# Spin coherent states: margin comments on the SU(2) construction

## Conventions and claims

Angular momenta are in units of $\hbar$, with $[J_x,J_y]=iJ_z$ and $J_\pm=J_x\pm iJ_y$. The spin $j$ is a positive multiple of $1/2$. The states $|k\rangle\equiv|j,j-k\rangle$, $k=0,\dots,2j$, are eigenstates of the number of spin deviations $N=j-J_z$, with phases fixed by

$$J_-|k\rangle=\sqrt{(k+1)(2j-k)}\;|k+1\rangle .\tag{1}$$

A unit vector $\mathbf n$ has polar angles $\theta,\phi$, and $d\Omega=\sin\theta\,d\theta\,d\phi$. For $\theta<\pi$ define

$$|\mathbf n\rangle\equiv|z\rangle=(1+|z|^2)^{-j}e^{zJ_-}|0\rangle,\qquad z=\tan\frac\theta2\,e^{i\phi},\tag{2}$$

and at the south pole take $|\mathbf n\rangle=|j,-j\rangle$. There are five claims.

1. Up to phases these states form the orbit of $|0\rangle=|j,j\rangle$ under SU(2), labelled by the sphere SU(2)/U(1).
2. They resolve the identity: $\frac{2j+1}{4\pi}\int d\Omega\,|\mathbf n\rangle\langle\mathbf n|=1$.
3. If $\Theta$ is the angle between $\mathbf n$ and $\mathbf n'$, then $|\langle\mathbf n|\mathbf n'\rangle|^2=\cos^{4j}(\Theta/2)$.
4. Every normalised state has invariant dispersion $D=\langle\mathbf J^2\rangle-|\langle\mathbf J\rangle|^2\ge j$, with equality if and only if it is coherent.
5. Identify $|k\rangle$ with the $k$th level of an oscillator, $a|k\rangle=\sqrt k\,|k-1\rangle$. For $j\to\infty$ at fixed $\alpha=\sqrt{2j}\,z$, the state $|z\rangle$ converges in norm to

$$|\alpha\rangle_{\rm osc}=e^{-|\alpha|^2/2}\sum_{k=0}^\infty\frac{\alpha^k}{\sqrt{k!}}\,|k\rangle .\tag{3}$$

## First route: the group and its irreducible representation

**Why the label is a point of a sphere.** Let $U(g)$ represent $g\in$ SU(2), and let $g$ act on vectors by the associated rotation. Since $\mathbf J$ is a vector operator, $U(g)|0\rangle$ has mean spin $j\,g\mathbf e_z$. If this state is a multiple of $|0\rangle$, then $g\mathbf e_z=\mathbf e_z$, because $j>0$. Conversely, a rotation about $z$ gives $e^{-i\beta J_z}|0\rangle=e^{-ij\beta}|0\rangle$. The stabiliser of the ray is therefore the U(1) generated by $J_z$. Two rotations produce the same ray if and only if they carry $\mathbf e_z$ to the same point: the quotient SU(2)/U(1) labels rays.

**How a unitary rotation becomes an exponential of $J_-$.** The rotation by $\theta$ about $(-\sin\phi,\cos\phi,0)$ carries $\mathbf e_z$ to $\mathbf n$ and is represented by

$$U_{\mathbf n}=\exp\!\Big[\frac\theta2\big(e^{i\phi}J_--e^{-i\phi}J_+\big)\Big].$$

For spin $1/2$, with $u=\cos(\theta/2)$ and $v=\sin(\theta/2)$, its matrix factorises as

$$\begin{pmatrix}u&-ve^{-i\phi}\\ ve^{i\phi}&u\end{pmatrix}=\begin{pmatrix}1&0\\ z&1\end{pmatrix}\begin{pmatrix}u&0\\0&1/u\end{pmatrix}\begin{pmatrix}1&-z^*\\0&1\end{pmatrix}.$$

Since $u=(1+|z|^2)^{-1/2}$, this is the Gauss decomposition

$$U_{\mathbf n}=e^{zJ_-}\,(1+|z|^2)^{-J_z}\,e^{-z^*J_+}.\tag{4}$$

**Why a two-by-two identity holds for every spin.** The three factors lie in SL(2,ℂ), whose Lie algebra is represented by the complex combinations of $J_x,J_y,J_z$. That group is simply connected, so a finite-dimensional representation of its algebra integrates to one of the group, and products are preserved. Hence (4) holds for every $j$.

Apply it to $|0\rangle$. The right factor acts as the identity because $J_+|0\rangle=0$, and the middle factor gives $(1+|z|^2)^{-j}$. Thus $U_{\mathbf n}|0\rangle$ is the state (2), which is consequently normalised. For $\theta=\pi$ the rotation reverses $J_z$ and gives the ray of $|j,-j\rangle$. This proves claim 1, together with

$$U(g)|\mathbf n\rangle=(\text{phase})\,|g\mathbf n\rangle .\tag{5}$$

**What Schur's lemma acts on.** Put $P=\int d\Omega\,|\mathbf n\rangle\langle\mathbf n|$. The phase in (5) cancels in each projector, and $d\Omega$ is invariant under rotations, so $U(g)PU(g)^\dagger=P$. The representation is irreducible, and Schur's lemma gives $P=\lambda 1$. The trace fixes the constant: $4\pi=\lambda(2j+1)$. This is claim 2.

**Why one overlap suffices.** By (5), a common rotation leaves $|\langle\mathbf n|\mathbf n'\rangle|$ unchanged. Rotate $\mathbf n$ to the north pole, so that $\mathbf n'$ acquires polar angle $\Theta$. In (2), $\langle0|e^{zJ_-}|0\rangle=1$, and therefore

$$|\langle\mathbf n|\mathbf n'\rangle|^2=\big(1+\tan^2\tfrac\Theta2\big)^{-2j}=\cos^{4j}\tfrac\Theta2 .$$

For $\Theta=\pi$ the states are orthogonal eigenstates of $J_z$. This is claim 3.

**Why no other state reaches the minimum.** The Casimir operator is $\mathbf J^2=j(j+1)$, so minimising $D$ means maximising $|\langle\mathbf J\rangle|$. Choose a unit vector $\mathbf e$ along $\langle\mathbf J\rangle$, or any unit vector if the mean vanishes. Then $|\langle\mathbf J\rangle|=\langle\mathbf e\cdot\mathbf J\rangle$. The operator $\mathbf e\cdot\mathbf J=U_{\mathbf e}J_zU_{\mathbf e}^\dagger$ has the nondegenerate largest eigenvalue $j$, with eigenvector $|\mathbf e\rangle$. Hence $D\ge j(j+1)-j^2=j$, and equality requires the state to be $|\mathbf e\rangle$ up to a phase. Every coherent state has $|\langle\mathbf J\rangle|=j$ and attains the bound. This is claim 4.

**What is rescaled in the contraction.** Define $a_j=J_+/\sqrt{2j}$. On the spin space, (1) takes the Holstein–Primakoff form

$$a_j^\dagger=a^\dagger\sqrt{1-\frac N{2j}},\qquad [a_j,a_j^\dagger]=1-\frac Nj .\tag{6}$$

On each fixed level these tend to the oscillator operator $a^\dagger$ and the oscillator commutator. Moreover $e^{zJ_-}=e^{\alpha a_j^\dagger}$. The $k$th term of this exponential, applied to $|0\rangle$, is

$$\frac{\alpha^k}{\sqrt{k!}}\prod_{l=0}^{k-1}\sqrt{1-\frac l{2j}}\;|k\rangle$$

for $k\le2j$, and zero beyond. Its norm is bounded by the summable sequence $|\alpha|^k/\sqrt{k!}$, so dominated convergence allows the limit to be taken term by term. The prefactor $(1+|\alpha|^2/2j)^{-j}$ tends to $e^{-|\alpha|^2/2}$, which gives (3) and claim 5.

## Second route: a symmetric product of spins 1/2

**Why the product space contains the spin.** Take $M=2j$ spins $1/2$ with $\mathbf J=\frac12\sum_l\boldsymbol\sigma_l$. Let $|k\rangle$ be the normalised sum of the $\binom Mk$ strings with $k$ spins down. These vectors span the permutation-symmetric subspace and have $J_z=j-k$. Lowering reaches each string with $k+1$ spins down in $k+1$ ways, so the matrix element of $J_-$ is

$$(k+1)\sqrt{\binom M{k+1}\Big/\binom Mk}=\sqrt{(k+1)(M-k)} .$$

This reproduces (1).

**Why the exponential factorises.** The single-spin lowering operators $\sigma_l^-$ commute and square to zero, so $e^{zJ_-}=\prod_l(1+z\sigma_l^-)$. Therefore

$$|z\rangle=\chi^{\otimes M},\qquad \chi=\frac{|{\uparrow}\rangle+z|{\downarrow}\rangle}{\sqrt{1+|z|^2}}=\cos\tfrac\theta2\,|{\uparrow}\rangle+e^{i\phi}\sin\tfrac\theta2\,|{\downarrow}\rangle .$$

An element $g$ acts on every factor alike, and $g|{\uparrow}\rangle$ runs through all unit spinors. The orbit thus consists of all the products $\chi^{\otimes M}$. Each determines, and up to a phase is determined by, its single-spin projector $\chi\chi^\dagger=\frac12(1+\mathbf n\cdot\boldsymbol\sigma)$. A unit spinor is the first column of one SU(2) matrix, and removing its phase leaves SU(2)/U(1). This is claim 1, with $\chi=|{\downarrow}\rangle$ at the south pole.

**Where the factor $2j+1$ comes from.** Collecting strings with equal $k$ gives

$$\langle k|z\rangle=\sqrt{\binom Mk}\,\frac{z^k}{(1+|z|^2)^{M/2}}=\sqrt{\binom Mk p^k(1-p)^{M-k}}\;e^{ik\phi},\tag{7}$$

where $p=\sin^2(\theta/2)$ and $d\Omega=2\,dp\,d\phi$. The integral over $\phi$ removes the off-diagonal elements of $\int d\Omega\,|\mathbf n\rangle\langle\mathbf n|$. The diagonal ones are beta integrals:

$$4\pi\binom Mk\int_0^1p^k(1-p)^{M-k}\,dp=4\pi\binom Mk\frac{k!\,(M-k)!}{(M+1)!}=\frac{4\pi}{M+1}.$$

They are independent of $k$, which proves claim 2.

**Where the exponent $4j$ comes from.** For one factor,

$$|\chi^\dagger\chi'|^2=\tfrac14\operatorname{tr}\big[(1+\mathbf n\cdot\boldsymbol\sigma)(1+\mathbf n'\cdot\boldsymbol\sigma)\big]=\tfrac12(1+\cos\Theta)=\cos^2\tfrac\Theta2 .$$

Overlaps of product states multiply, and there are $2j$ factors. This is claim 3.

**What the excess dispersion measures.** For $l\ne l'$, $\boldsymbol\sigma_l\cdot\boldsymbol\sigma_{l'}=2\Pi_{ll'}-1$, where $\Pi_{ll'}$ exchanges the two spins. On symmetric states this product equals 1, so

$$\mathbf J^2=\tfrac34M+\tfrac14M(M-1)=j(j+1).$$

In any symmetric state all constituents have the same reduced density matrix $\rho=\frac12(1+\mathbf w\cdot\boldsymbol\sigma)$. Then $\langle\mathbf J\rangle=j\mathbf w$ and $\operatorname{tr}\rho^2=\frac12(1+|\mathbf w|^2)$, whence

$$D=j+2j^2\big(1-\operatorname{tr}\rho^2\big).\tag{8}$$

Since $\operatorname{tr}\rho^2\le1$, we have $D\ge j$. Equality holds if and only if $\rho$ is pure. A constituent in a pure state factors out of the total state, so equality means that the total state is $\chi^{\otimes M}$. This proves claim 4. For a pure total state, (8) also shows that $D-j$ measures the entanglement of one constituent with the rest.

**Why the binomial becomes a Poisson distribution.** With $z=\alpha/\sqrt M$, use $\binom MkM^{-k}\to1/k!$ and $(1+|\alpha|^2/M)^{-M/2}\to e^{-|\alpha|^2/2}$. Each amplitude (7) then tends to the corresponding amplitude in (3). Unit vectors whose components converge do so weakly, and here the limit is itself a unit vector. Hence

$$\big\||z\rangle-|\alpha\rangle_{\rm osc}\big\|^2=2-2\operatorname{Re}\,{}_{\rm osc}\langle\alpha|z\rangle\to0,$$

which is claim 5. The measure follows the states. With $d^2z=d(\operatorname{Re}z)\,d(\operatorname{Im}z)$ one has $d\Omega=4\,d^2z/(1+|z|^2)^2$, so at fixed $\alpha$

$$\frac{M+1}{4\pi}\,d\Omega=\frac{M+1}{M}\,\frac{d^2\alpha}{\pi(1+|\alpha|^2/M)^2}\to\frac{d^2\alpha}\pi .$$

## What each route assumes

**The first route** assumes a finite-dimensional, unitary, irreducible representation, an invariant measure and a starting vector of extremal weight. Finite dimension justifies (4) for general $j$. Irreducibility makes $P$ and $\mathbf J^2$ multiples of the identity. If the starting vector lies in one irreducible summand of a larger space, the integral in claim 2 gives the projector on that summand.

Extremality is not used in the Schur argument. The projector on any $|j,m\rangle$ is invariant under U(1), so its rotated copies resolve the identity with the same constant. Their dispersion is $j(j+1)-m^2$, which exceeds $j$ for $|m|<j$. It is therefore the minimum of $D$, and not completeness, that selects the extremal weight.

**The second route** assumes that $2j$ is a positive integer and that states are symmetric under permutations. Symmetry supplies both $\Pi_{ll'}=1$ and the common matrix $\rho$. Explicit sums and integrals replace Schur's lemma and the complex group. The spin need not physically consist of $2j$ particles, since any system obeying (1) maps isometrically onto the symmetric subspace.

**Both routes** hold $\alpha$ fixed in the contraction, so the tilt $\theta=2\arctan(|\alpha|/\sqrt{2j})$ shrinks to zero. At fixed $z\ne0$, every amplitude (7) tends to zero while the norm stays 1, and there is no limit in norm.

## Spin 5/2 and the spin-wave limit

**The numbers for one spin.** Take $j=5/2$. The measure is $3\,d\Omega/(2\pi)$ and the minimum dispersion is $5/2$. The squared overlap $\cos^{10}(\Theta/2)$ falls to one half at $\Theta=$ 42.2°.

For $\alpha=$ 1 the tilt is 48.2°, and the amplitudes (3) and (7) give $|{}_{\rm osc}\langle\alpha|z\rangle|^2=$ 0.9861. For $j=$ 25 and the same $\alpha$, this becomes 0.99985. By (6), the step from $k=1$ to $k=2$ at $j=5/2$ has 0.894 times the oscillator matrix element.

The squared overlap with the oscillator state stays close to 1 over a wider range of $\alpha$ for the larger spin. The curves show $|{}_{\rm osc}\langle\alpha|z\rangle|^2$ from (3) and (7) against real $\alpha$ for $j=5/2$ and $j=$ 25, with the value $\alpha=$ 1 used above marked. At either fixed spin the overlap falls towards zero as $\alpha$ grows and the tilt is no longer small.

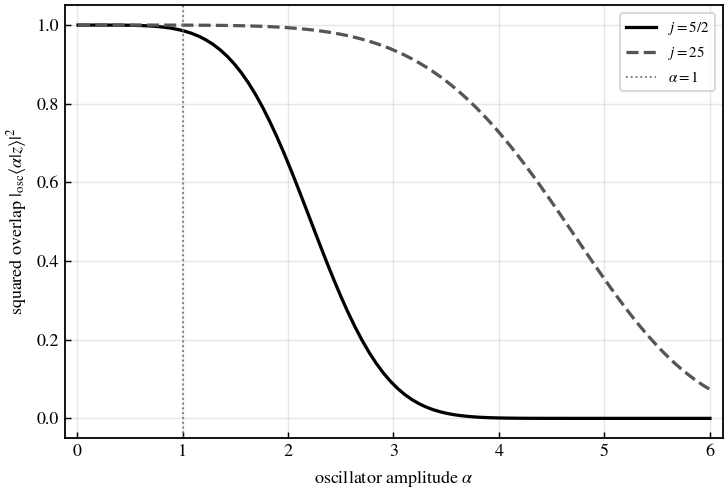

**Where the contraction enters a spin wave.** Consider a model antiferromagnet $H=A\sum_{\langle rs\rangle}\mathbf J_r\cdot\mathbf J_s$ on a periodic body-centred cubic lattice, with each bond counted once. The lattice, with $q=$ 8 neighbours per site, and the exchange $A=$ 0.3 meV are assumed. A product of coherent states has energy $Aj^2\sum_{\langle rs\rangle}\mathbf n_r\cdot\mathbf n_s$, which takes its least value $E_0$ for antiparallel sublattices.

Rotate the axes of the second sublattice by $\pi$ about $x$, so that $J_z\to-J_z$ and $J_\pm\to J_\mp$, and call its oscillator operators $b$. Each bond becomes

$$\mathbf J_r\cdot\mathbf J_s=-j^2+j\big(N_r+N_s+a_{j,r}b_{j,s}+a_{j,r}^\dagger b_{j,s}^\dagger\big)-N_rN_s .$$

Let $j\to\infty$ at fixed $Aj$, on states of fixed occupation numbers. The term $AN_rN_s$ vanishes, and (6) gives

$$H-E_0\to Aj\sum_{\langle rs\rangle}\big(a_r^\dagger a_r+b_s^\dagger b_s+a_rb_s+a_r^\dagger b_s^\dagger\big).$$

Expand $a_r$ in the waves $e^{i\boldsymbol\kappa\cdot\mathbf r}$ and $b_s$ in $e^{-i\boldsymbol\kappa\cdot\mathbf s}$. Put $\gamma=q^{-1}\sum_{\boldsymbol\delta}e^{i\boldsymbol\kappa\cdot\boldsymbol\delta}$, which is real because the neighbour vectors $\boldsymbol\delta$ come in opposite pairs. The Heisenberg equations are

$$i\hbar\frac d{dt}\begin{pmatrix}a_{\boldsymbol\kappa}\\ b_{\boldsymbol\kappa}^\dagger\end{pmatrix}=qAj\begin{pmatrix}1&\gamma\\-\gamma&-1\end{pmatrix}\begin{pmatrix}a_{\boldsymbol\kappa}\\ b_{\boldsymbol\kappa}^\dagger\end{pmatrix}.$$

The eigenvalues are $\pm\hbar\omega$, with $\hbar\omega=qAj\sqrt{1-\gamma^2}$. With $Aj$ evaluated at $j=5/2$, the spin-wave energy of the contracted model reaches its maximum of 6 meV at $\gamma=0$.